# Saturation density of an adsorbed palladium colloid: solution key

## Question

A plane substrate is activated for plating by adsorbing a palladium colloid on it. The particles are spheres of radius $a$ = 5 nm. The solution is at $T$ = 300 K and holds a fully dissociated 1:1 salt at $c$ = 1 mmol/L, which is 1 mol/m³. Two particles whose centres are a distance $r$ apart cannot come closer than $r=2a$, and they repel with the energy

$$U(r)=B\,\frac{2a}{r}\,e^{-\kappa(r-2a)},\qquad r\ge 2a. \tag{1}$$

Here $B=U(2a)$ is the contact energy and $\kappa$ is the inverse Debye length, given in SI units by

$$\kappa^2=\frac{2q^2N_Ac}{\varepsilon_r\varepsilon_0k_BT}, \tag{2}$$

with $q$ the elementary charge, $N_A$ the Avogadro constant, $\varepsilon_0$ the vacuum permittivity and $k_B$ the Boltzmann constant. The model takes an assumed contact energy $B$ = 0.5 eV, independent of $c$, and an assumed relative permittivity $\varepsilon_r$ = 80 for the solvent. The numerical results below rest on these two values and belong to the model.

Adsorption follows three rules.

1. Particles arrive one at a time at uniformly random positions on a substrate much wider than any distance in the problem. Their centres come to lie in one plane, so $r$ is a distance within that plane.
2. An arrival is accepted if it overlaps no adsorbed particle and if its energy (1) with each adsorbed particle, taken pair by pair, is at most $k_BT$. Otherwise it is rejected.
3. An accepted particle neither moves nor desorbs.

Random sequential adsorption of equal hard discs on a plane saturates at the area fraction $\theta_J$ = 0.547, which is given. The Lambert function $W$ is taken on its principal branch: for $X\ge0$, $W(X)$ is the non-negative solution $w$ of $we^w=X$.

The quantities sought are the blocking diameter $s$, which is the smallest accepted distance between centres, and the number $N$ of particles per unit area at saturation. **The attempt in part (a) is wrong.** Parts (b) to (e) give the symptoms, the faulty line, the mended derivation and the size of the error.

The data give the following starting values.

| Quantity | Value |
|---|---|
| Thermal energy $k_BT$ | 0.0259 eV |
| Inverse Debye length $\kappa$ | 0.103 nm⁻¹ |
| Debye length $1/\kappa$ | 9.74 nm |
| $2\kappa a$ | 1.03 |
| $e^{2\kappa a}$ | 2.79 |
| $b=B/(k_BT)$ | 19.3 |

## (a) The wrong attempt

*This working contains an error, and its answer is wrong.* It writes $k$ for the inverse Debye length and $kT$ for the thermal energy. Its results carry the subscript w.

Set the repulsion equal to the thermal energy:

$$B\,\frac{2a}{s}\,e^{-k(s-2a)}=kT. \tag{A1}$$

Collect the terms in $s$ on the left and multiply by $k$:

$$ks\,e^{ks}=2ka\,\frac{B}{kT}\,e^{2ka}. \tag{A2}$$

Cancel $k$ on the right:

$$ks\,e^{ks}=\frac{2aB}{T}\,e^{2ka}. \tag{A3}$$

Invert with the Lambert function, and treat the particles as discs of diameter $s_{\rm w}$:

$$s_{\rm w}=\frac1k\,W\!\left(\frac{2aB}{T}\,e^{2ka}\right),\qquad N_{\rm w}=\frac{4\theta_J}{\pi s_{\rm w}^2}. \tag{A4}$$

With lengths in nm, energies in eV and the temperature in K, the argument of $W$ comes out as $X_{\rm w}$ = 0.0465, and $W(X_{\rm w})$ = 0.0445.

**Wrong answer:** $s_{\rm w}$ = 0.433 nm and $N_{\rm w}$ = 3.71 × 10¹⁴ cm⁻².

## (b) The symptoms

**The particles overlap.** The supposed blocking diameter of 0.433 nm is smaller than the particle diameter of 10 nm. Spheres that do not overlap and have their centres in one plane cast non-overlapping projections on that plane, so the covered fraction $N\pi a^2$ cannot exceed 1. The attempt gives $N_{\rm w}\pi a^2$ = 291. This symptom is enough to reject the answer, and three further checks point to the cause.

**Substitution fails.** A correct root returns the thermal energy, 0.0259 eV, when put into (1). Continuing the expression (1) formally to $r=s_{\rm w}$ gives 30.8 eV. The attempt has therefore solved for a different cutoff.

**The answer depends on the units.** The left side of (A3) is a pure number, whereas its right side has the dimension of length times energy divided by temperature. Evaluating (A4) with metres, joules and kelvins gives the argument 7.45 × 10⁻³⁰ and a diameter of 7.26 × 10⁻²⁹ nm, in place of 0.433 nm for the same particles in the same solution.

**Added salt acts in the wrong direction.** At fixed $B$, equation (1) gives $\partial U/\partial\kappa=-(r-2a)U$, which is negative for $r>2a$. More salt thus weakens the repulsion at each separation beyond contact, and the blocking diameter cannot grow. Yet raising $c$ to 10 mmol/L in (A4), again in nm, eV and K, increases $s_{\rm w}$ from 0.433 nm to 0.965 nm.

## (c) The faulty line

The faulty line is **(A3)**. Lines (A1) and (A2) are true if $kT$ is read as one symbol for the thermal energy, and both sides of (A2) are then pure numbers. The $k$ in $2ka$ is an inverse length, while the $k$ in $kT$ is the Boltzmann constant, an energy per temperature. With separate symbols the factor in question is

$$2\kappa a\,\frac{B}{k_BT}=\frac{\kappa}{k_B}\cdot\frac{2aB}{T}.$$

The cancellation sets $\kappa/k_B$ equal to 1. Let a tilde denote the numerical value of a quantity in nm, eV and K, so that $\tilde\kappa$ = 0.103 and $\tilde k_B$ = 8.62 × 10⁻⁵. The number dropped from the right side of (A2) is

$$\Lambda=\frac{\tilde\kappa}{\tilde k_B},$$

which has the value 1190.

Dividing the right side of (A2) by $\Lambda$ is the same as multiplying the cutoff by $\Lambda$. The attempt has in effect solved $U(s_{\rm w})=E_{\rm w}$ with

$$E_{\rm w}=\Lambda k_BT=\tilde\kappa\,\tilde T\ \text{eV}. \tag{3}$$

This cutoff is 30.8 eV, the value found by substitution in part (b). It is 61.6 times the contact energy $B$, so the root falls inside the hard core, where (1) does not apply. The ratio of the numerical values of $\kappa$ and $k_B$ changes with the units, which accounts for the different answer in metres and joules.

## (d) The mended derivation

**Step 1. Existence and uniqueness of the root.** Differentiating (1) gives

$$\frac{dU}{dr}=-\left(\kappa+\frac1r\right)U<0.$$

The energy falls continuously from $B$ at contact to zero at infinite separation. For $B\ge k_BT$ the equation $U(s)=k_BT$ therefore has one root with $s\ge2a$, and rule 2 is equivalent to $r\ge s$ for each pair. For $B<k_BT$ the energy condition holds at each $r\ge2a$, and the hard core sets $s=2a$.

**Step 2. Solution for the blocking diameter.** For $b=B/(k_BT)\ge1$ the cutoff condition reads

$$b\,\frac{2a}{s}\,e^{-\kappa(s-2a)}=1. \tag{4}$$

Multiplying by $\kappa s\,e^{\kappa s}$ gives

$$\kappa s\,e^{\kappa s}=2\kappa a\,b\,e^{2\kappa a}\equiv X.$$

The factors $2\kappa a$ and $b$ are separately dimensionless, so $X$ has the same value in any consistent units. Since $X>0$, the definition of $W$ gives $\kappa s=W(X)$, that is

$$\boxed{s=\frac1\kappa\,W\!\left(2\kappa a\,\frac{B}{k_BT}\,e^{2\kappa a}\right),\qquad B\ge k_BT.} \tag{5}$$

**Step 3. Saturation density.** Draw a disc of diameter $s$ about each centre. Two such discs are free of overlap when their centres are at least $s$ apart, which is the acceptance condition of Step 1. Rules 1 to 3 therefore describe random sequential adsorption of hard discs of area $\pi s^2/4$. At saturation $N\pi s^2/4=\theta_J$, so

$$\boxed{N=\frac{4\theta_J}{\pi s^2}.} \tag{6}$$

The fraction of the substrate covered by the projections of the particles themselves is

$$\theta=N\pi a^2=\theta_J\left(\frac{2a}{s}\right)^2\le\theta_J. \tag{7}$$

Equality holds for $s=2a$, where the density takes the hard-sphere value $N_0=\theta_J/(\pi a^2)$.

**Step 4. Numbers.** The argument is $X$ = 55.4. To evaluate $W$ by hand, apply Newton's method to $w+\ln w=\ln X$:

$$w_{n+1}=\frac{w_n\,(1+\ln X-\ln w_n)}{1+w_n}.$$

Starting from $w_0=\ln X$ = 4.015, the iterates are 2.902, 2.937 and 2.937. Thus $\kappa s$ = 2.94.

**Correct answer:** $s$ = 28.6 nm and $N$ = 8.51 × 10¹⁰ cm⁻².

The covered fraction is $\theta$ = 0.0668. The repulsion lowers the density to 0.122 of the hard-sphere value $N_0$ = 6.96 × 10¹¹ cm⁻².

**Step 5. Checks.** At $b=1$ the argument of $W$ is $2\kappa a\,e^{2\kappa a}$, so (5) gives $s=2a$ and joins the hard-core case. As $\kappa\to0$ at fixed $b$, the relation $W(X)/X\to1$ gives $s\to2ab$, which is the root of the unscreened condition $2aB/s=k_BT$.

A check that does not use $W$ follows from the logarithm of (4):

$$\kappa(s-2a)+\ln\frac{s}{2a}=\ln b. \tag{8}$$

The second term on the left is non-negative, which gives an upper bound $s_+$. Putting $s_+$ into that term then gives a lower bound $s_-$:

$$s\le s_+=2a+\frac{\ln b}{\kappa},\qquad s\ge s_-=2a+\frac1\kappa\left(\ln b-\ln\frac{s_+}{2a}\right).$$

Here $s_-$ = 25.6 nm and $s_+$ = 38.9 nm. The correct diameter lies between them, and $s_{\rm w}$ lies below both.

**Step 6. Dependence on contact energy and salt.** Differentiating (8) at fixed $a$ gives

$$(1+\kappa s)\,d\ln s=d\ln b-\kappa(s-2a)\,d\ln\kappa.$$

Since $N\propto s^{-2}$ and, at fixed $T$ and $\varepsilon_r$, $\kappa\propto c^{1/2}$, it follows for $b>1$ that

$$\frac{\partial\ln N}{\partial\ln B}=-\frac{2}{1+\kappa s},\qquad \frac{\partial\ln N}{\partial\ln c}=\frac{\kappa(s-2a)}{1+\kappa s}. \tag{9}$$

In the present setting these slopes are −0.508 and 0.485. The second is positive whenever $s>2a$, so added salt raises the saturation density, as part (b) requires.

**Range of validity.** Equations (5) and (6) hold for equal spheres with the pair energy (1), a contact energy $B\ge k_BT$, a sharp cutoff at $k_BT$ applied pair by pair, and random, irreversible adsorption without lateral motion on a wide plane.

## (e) The size of the error

The correct and wrong diameters satisfy $\kappa s\,e^{\kappa s}=X$ and $\kappa s_{\rm w}e^{\kappa s_{\rm w}}=X/\Lambda$. Dividing one equation by the other and using (6) gives

$$\frac{s}{s_{\rm w}}=\Lambda\,e^{-\kappa(s-s_{\rm w})},\qquad \frac{N_{\rm w}}{N}=\Lambda^2\,e^{-2\kappa(s-s_{\rm w})}. \tag{10}$$

With $\kappa(s-s_{\rm w})$ = 2.89, the attempt as evaluated in nm, eV and K makes the blocking diameter **too small by a factor of 66.0** and the density **too large by a factor of 4360**.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Cutoff energy in effect (eV) | 30.8 | 0.0259 |
| Argument of $W$ | 0.0465 | 55.4 |
| Blocking diameter (nm) | 0.433 | 28.6 |
| Saturation density (cm⁻²) | 3.71 × 10¹⁴ | 8.51 × 10¹⁰ |
| Covered fraction $N\pi a^2$ | 291 | 0.0668 |

The error is not a constant factor. Repeating both calculations at other salt concentrations, with $a$, $B$, $T$ and $\varepsilon_r$ unchanged, gives the following values.

| $c$ (mmol/L) | $s$ (nm) | $N$ (cm⁻²) | Wrong $N_{\rm w}$ (cm⁻²) | $N_{\rm w}/N$ |
|---|---|---|---|---|
| 0.1 | 51.0 | 2.67 × 10¹⁰ | 1.44 × 10¹⁴ | 5400 |
| 1 | 28.6 | 8.51 × 10¹⁰ | 3.71 × 10¹⁴ | 4360 |
| 10 | 17.4 | 2.30 × 10¹¹ | 7.49 × 10¹³ | 326 |

The correct density rises from row to row, in agreement with (9), while the wrong one rises and then falls.

The wrong density peaks near 1 mmol/L and lies above the hard-sphere value $N_0$ over the whole range of the figure, which plots $N_{\rm w}$ from (A4), evaluated in nm, eV and K, and $N$ from (5) and (6) against $c$. Both curves hold $a$ = 5 nm, $B$ = 0.5 eV, $T$ = 300 K and $\varepsilon_r$ = 80 fixed. The correct density stays below $N_0$ and climbs steadily towards it as the salt screens the repulsion.

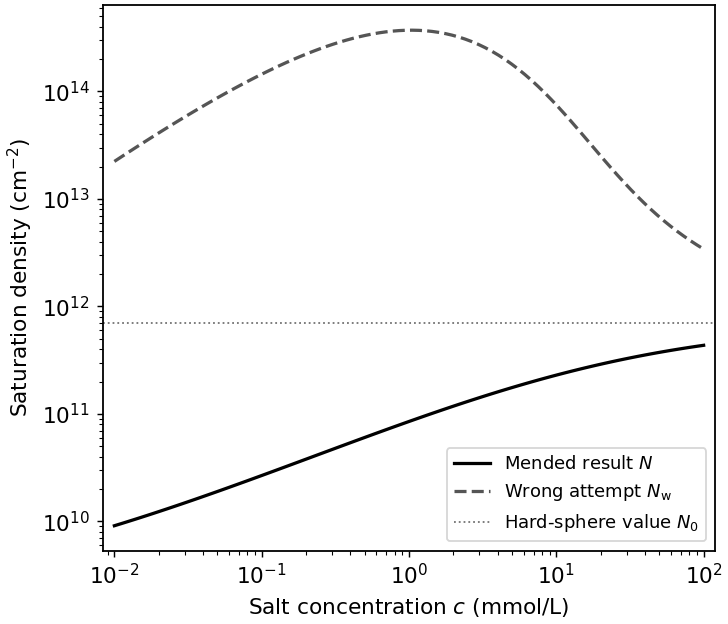

No other choice of the assumed contact energy makes the wrong density correct, because (7) gives $N\le N_0$ for every $B$, and at 1 mmol/L $N_{\rm w}$ is 532 times $N_0$. Replacing the impossible $s_{\rm w}$ by the contact distance $2a$ removes the overlap but discards the repulsion. It yields $N_0$, which still exceeds the correct density of 8.51 × 10¹⁰ cm⁻² by the factor $(s/2a)^2$ = 8.19.